# Prediction: an f orbital in place of the d orbital

Follow one electron of a model atom into an angular integral. Its orbital mixes p and d character, so its amplitude contains angular momenta up to $l=2$. Squaring the amplitude gives a density with harmonics up to $L=4$. The s electrons add only a spherical part to the total density $n$, here a prescribed smooth valence density on a shell of radius 1 bohr. Raising $n$ to an integer power $k$ stretches the range to $L=4k$. Finally, a grid of degree $p$ sums the result, exactly if $p\ge4k$.

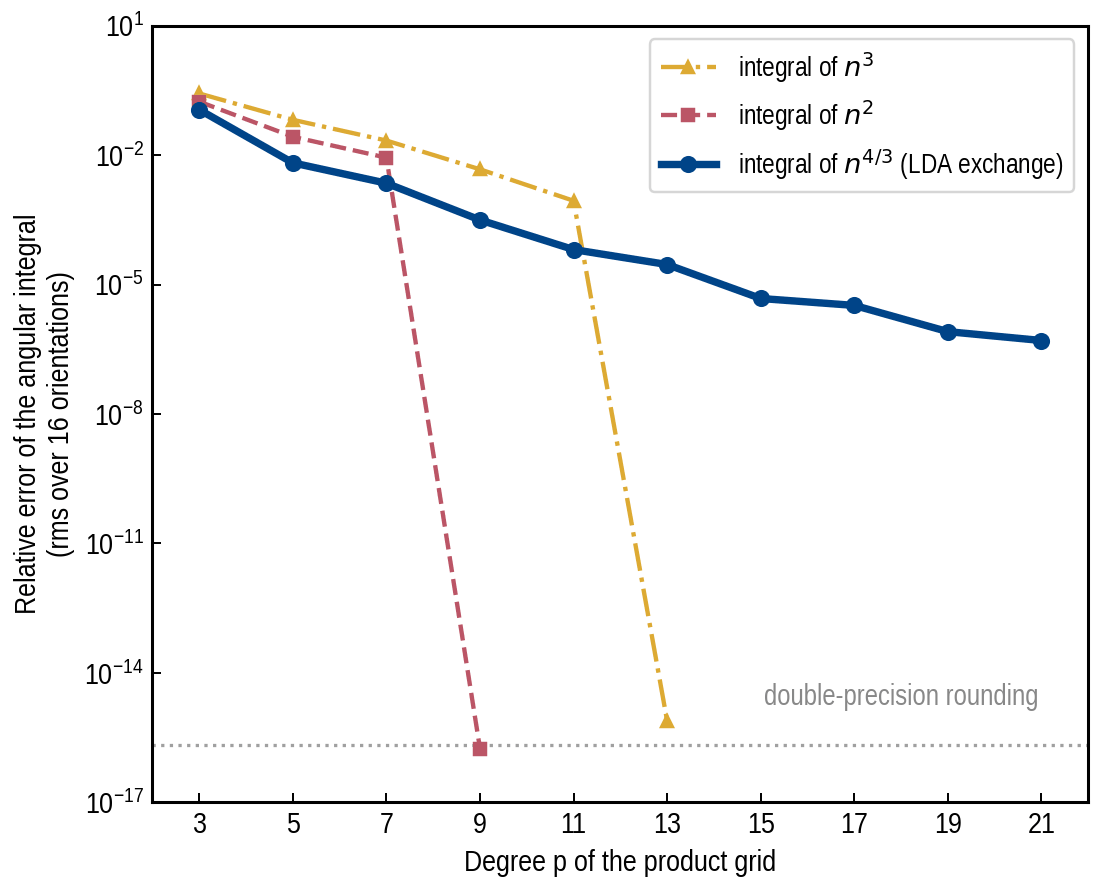

Find where the salmon and yellow lines land near the dotted rounding level. Each landing is the first odd $p$ that covers $4k$.

**Prediction:** replace the d part by an f part. The electron now enters with $l=3$, its density reaches $L=6$, and $n^k$ reaches $L=6k$. The salmon line should then land at the degree where the yellow one lands now, because $6\times2=4\times3$. The yellow line should hold out until $p=19$, the first odd degree above $6\times3=18$.

The blue line should still have no cliff: the power $4/3$ leaves this density with no highest harmonic. Its new height needs a calculation, since that depends on how strong each harmonic is.